Stochastic solution of the master equation: cooling of azulene in N₂

Problem

Azulene, dilute in N₂, is represented by the following model. All molecular and collision parameters are assumed, and every result belongs to the model.

• Molecule: s = 48 identical harmonic oscillators with quantum ε = hc × 1000 cm⁻¹. Level n = 0, 1, …, M has energy nε above the ground level and degeneracy gₙ = (n + s − 1)!/[n!(s − 1)!]. The ladder ends at M = 60.
• Reaction: one irreversible channel with threshold level m = 20. The rate constant has the quantum RRK form kₙ = A gₙ₋ₘ/gₙ for n ≥ m and is zero below, with A = 10¹³ s⁻¹.
• Bath: an ideal gas at fixed temperature T and pressure P. The collision frequency is ω = ZP/(k_B T), with Z = 5 × 10⁻¹⁰ cm³ s⁻¹ independent of n and T.
• Collision: n goes to n − 1 with probability dₙ = γn and to n + 1 with probability uₙ = γ(n + s)x; otherwise n is unchanged. Here x = exp(−ε/k_B T) and γ = 0.005. At n = M, uₙ = 0.

(a) Construct a random walk that samples the master equation. Take its first step from level n₀ = 40 at T = 300 K and P = 10 Pa, with the random numbers r₁ = 0.37 and r₂ = 0.12.

(b) Molecules start in n₀ at T = 300 K. A trial ends in reaction, or in cooling when level m − 1 is first reached. For P = 10 Pa and 1000 Pa find the reaction yield, its standard error from N = 10000 trials, and the work needed for a relative standard error δ = 0.01.

(c) At T = 1000 K and the same two pressures, find the mean number of steps for one thermal reaction. Use the whole ladder, and start from the slowest-decaying population, whose decay rate defines k_uni.

Solution

(a) The random walk

Let pₙ(t) be the probability that a molecule is unreacted and in level n. Let Wⱼₙ be the probability that a collision takes n to j:

Wₙ₋₁,ₙ = dₙ,  Wₙ₊₁,ₙ = uₙ,  Wₙₙ = 1 − dₙ − uₙ.

At both temperatures dₙ + uₙ ≤ γ[M + (M + s)x] < 1, so all Wⱼₙ are non-negative, and Σⱼ Wⱼₙ = 1. The master equation is

dpₙ/dt = ω Σⱼ Wₙⱼ pⱼ − aₙpₙ,  aₙ = ω + kₙ.  (1)

Premise: the rates depend neither on time nor on the populations. Equation (1) is then linear, and molecules can be followed one at a time.

One step of a walker in level n uses two independent random numbers, uniform on (0, 1).

1. Advance the clock by

τ = −ln r₁/(ω + kₙ).  (2)

2. Divide (0, 1) into intervals of length kₙ/aₙ (reaction) and ωWⱼₙ/aₙ (collision leading to j). Carry out the event whose interval contains r₂.

A collision that leaves n unchanged counts as a step. With several channels, kₙ is the sum of their rate constants and each channel gets its own interval.

Proof that the walk samples (1). From (2),

Prob(τ > t) = Prob(r₁ < exp(−aₙt)) = exp(−aₙt),

so the waiting time has density aₙ exp(−aₙt). Let fₙ(t) be the probability that the walker is in n, and φₙ(t) the rate of arrival in n by collision. A walker in n has either had no event yet, or arrived at some t′ and had none since:

fₙ(t) = fₙ(0) exp(−aₙt) + ∫₀ᵗ φₙ(t′) exp[−aₙ(t − t′)] dt′.  (3)

The rate of events in n is the same expression with each exponential replaced by the waiting-time density. It therefore equals aₙfₙ. Multiplying by the branching probabilities gives

φₙ = Σⱼ (ωWₙⱼ/aⱼ) aⱼfⱼ = ω Σⱼ Wₙⱼ fⱼ.

Differentiating (3) gives dfₙ/dt = φₙ − aₙfₙ, which is (1). With equal initial values, fₙ(t) = pₙ(t) at all times. The walk samples (1) exactly, with no time-step error.

First step. At 300 K and 10 Pa:

P/(k_B T) = 2.41 × 10¹⁵ cm⁻³
ω = 5 × 10⁻¹⁰ cm³ s⁻¹ × 2.41 × 10¹⁵ cm⁻³ = 1.21 × 10⁶ s⁻¹
x = 0.00826

In level n₀, with energy hc × 40000 cm⁻¹:

kₙ = 5.80 × 10⁴ s⁻¹,  aₙ = 1.27 × 10⁶ s⁻¹
dₙ = 0.200,  uₙ = 0.00364
τ = −ln(0.37)/(1.27 × 10⁶ s⁻¹) = 7.86 × 10⁻⁷ s

Order the events as reaction, down, up, unchanged. The first three intervals end at 0.0459, 0.237 and 0.240. The number r₂ = 0.12 lies in the second, so the molecule drops to n₀ − 1.

(b) Yield and standard error

Let Yₙ be the probability that a walker starting in n reacts before it is cooled. Condition on the first event:

aₙYₙ = kₙ + ω[dₙYₙ₋₁ + uₙYₙ₊₁ + (1 − dₙ − uₙ)Yₙ].

Rearranged, for m ≤ n ≤ M and with Yₘ₋₁ = 0,

(kₙ + ωdₙ + ωuₙ)Yₙ − ωdₙYₙ₋₁ − ωuₙYₙ₊₁ = kₙ.  (4)

Let Lₙ be the mean number of steps in a trial. The first event adds one step, whatever its kind, so the same argument gives, with Lₘ₋₁ = 0,

(kₙ + ωdₙ + ωuₙ)Lₙ − ωdₙLₙ₋₁ − ωuₙLₙ₊₁ = aₙ.  (5)

Both systems are tridiagonal and are solved numerically. Write Y and L for the values at n₀.

A simulation estimates Y by counting. Give each trial the score X = 1 for reaction and X = 0 for cooling. Since X² = X,

⟨X⟩ = Y,  Var X = Y − Y² = Y(1 − Y).

The estimate is the average of N independent scores. Its mean is Y. Variances of independent scores add, so its variance is NY(1 − Y)/N², and its standard error is

σ = [Y(1 − Y)/N]^(1/2).  (6)

Setting σ/Y = δ gives the required number of trials,

N_δ = (1 − Y)/(Yδ²),  (7)

at a mean cost of N_δ L steps.

At P = 10 Pa, ω = 1.21 × 10⁶ s⁻¹:
Y = 0.471,  σ = 0.0050,  σ/Y = 1.1 %
L = 82.9,  N_δ = 1.12 × 10⁴,  N_δ L = 9.29 × 10⁵ steps

At P = 1000 Pa, ω = 1.21 × 10⁸ s⁻¹:
Y = 0.00685,  σ = 8.2 × 10⁻⁴,  σ/Y = 12 %
L = 148,  N_δ = 1.45 × 10⁶,  N_δ L = 2.15 × 10⁸ steps

Faster cooling lowers the yield. At the higher pressure the absolute error is smaller and the relative error is larger.

Check with up steps switched off (uₙ = 0). A molecule that cools must then leave each level from n₀ to m downwards, each time with probability ωdₙ/(kₙ + ωdₙ). Hence

Y = 1 − ∏ₙ ωdₙ/(kₙ + ωdₙ),  n = m, …, n₀.

At 10 Pa this gives 0.464, slightly below the value 0.471 from (4).

The yield Y is plotted against pressure for n₀ = 40 and T = 300 K, with the product formula as a curve and the two solutions of (4) as points. The points lie close to the curve, so up steps matter little at this temperature. At low pressure nearly every molecule reacts before it is cooled; at high pressure, where ωdₙ ≫ kₙ, the product formula becomes Y ≈ Σₙ kₙ/(ωdₙ) and the yield falls as 1/P.

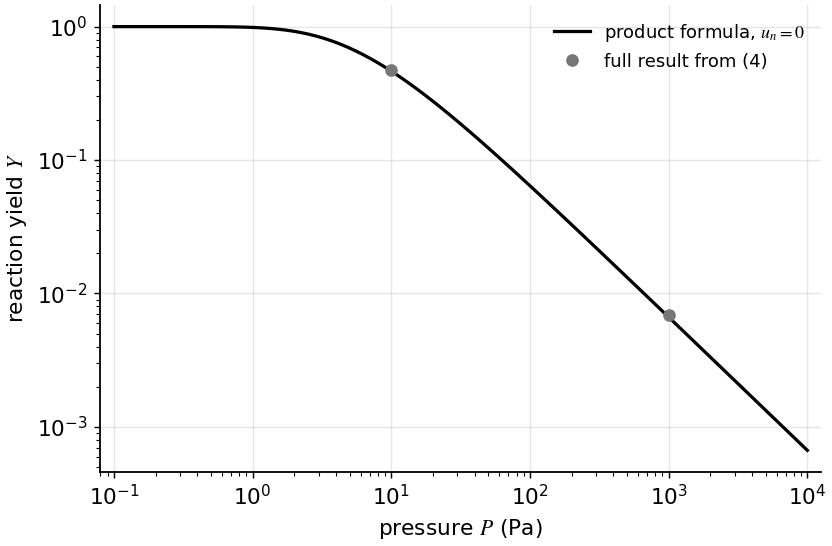

(c) Cost of a thermal reaction

Write (1) as dp/dt = −Bp and define the Boltzmann weights bₙ = gₙxⁿ. Since gₙ₊₁/gₙ = (n + s)/(n + 1), the collisions obey detailed balance:

bₙuₙ = bₙ₊₁dₙ₊₁.

The matrix Hₙⱼ = Bₙⱼ(bⱼ/bₙ)^(1/2) has the same eigenvalues as B. By detailed balance it is symmetric, with non-zero elements

Hₙₙ = kₙ + ω(dₙ + uₙ),  Hₙ,ₙ₊₁ = Hₙ₊₁,ₙ = −ω(uₙdₙ₊₁)^(1/2).  (8)

The off-diagonal elements of B are non-positive and the ladder is connected. By the Perron–Frobenius theorem the lowest eigenvalue, k_uni, is simple and has a positive eigenvector q of B. Normalise it to Σₙ qₙ = 1. Summing Bq = k_uni q over n cancels the collision terms and leaves

k_uni = Σₙ kₙqₙ.

Walkers started from q have pₙ(t) = qₙ exp(−k_uni t). By part (a), events occur at the rate Σₙ aₙpₙ. The mean number of steps up to and including the reaction is therefore

L_th = ∫₀^∞ Σₙ (ω + kₙ) qₙ exp(−k_uni t) dt = 1 + ω/k_uni.  (9)

This is one reactive step plus ω times the mean lifetime 1/k_uni. For ω ≫ k_uni, one reaction costs about ω/k_uni steps.

A lower bound follows from the Rayleigh principle. The collision part of H annihilates the vector with components √bₙ. Taking this as the trial vector gives

k_uni ≤ k_eq = Σₙ kₙbₙ / Σₙ bₙ,  so  L_th ≥ 1 + ω/k_eq.

Since k_eq is independent of P, this bound on the cost grows linearly with pressure.

At 1000 K, x = 0.237 and k_eq = 3.18 s⁻¹. Diagonalising (8) gives:

At P = 10 Pa:
ω = 3.62 × 10⁵ s⁻¹,  k_uni = 1.65 s⁻¹,  L_th = 2.20 × 10⁵ steps

At P = 1000 Pa:
ω = 3.62 × 10⁷ s⁻¹,  k_uni = 3.05 s⁻¹,  L_th = 1.19 × 10⁷ steps

The lifetime is exponentially distributed, so its mean and its standard deviation both equal 1/k_uni. The average of N lifetimes then has relative standard error N^(−1/2). Determining 1/k_uni to the relative error δ takes 1/δ² = 10000 reactions. That is 2.20 × 10⁹ steps at 10 Pa and 1.19 × 10¹¹ steps at 1000 Pa, in both cases more than the cost of finding the yield in (b) to the same relative error.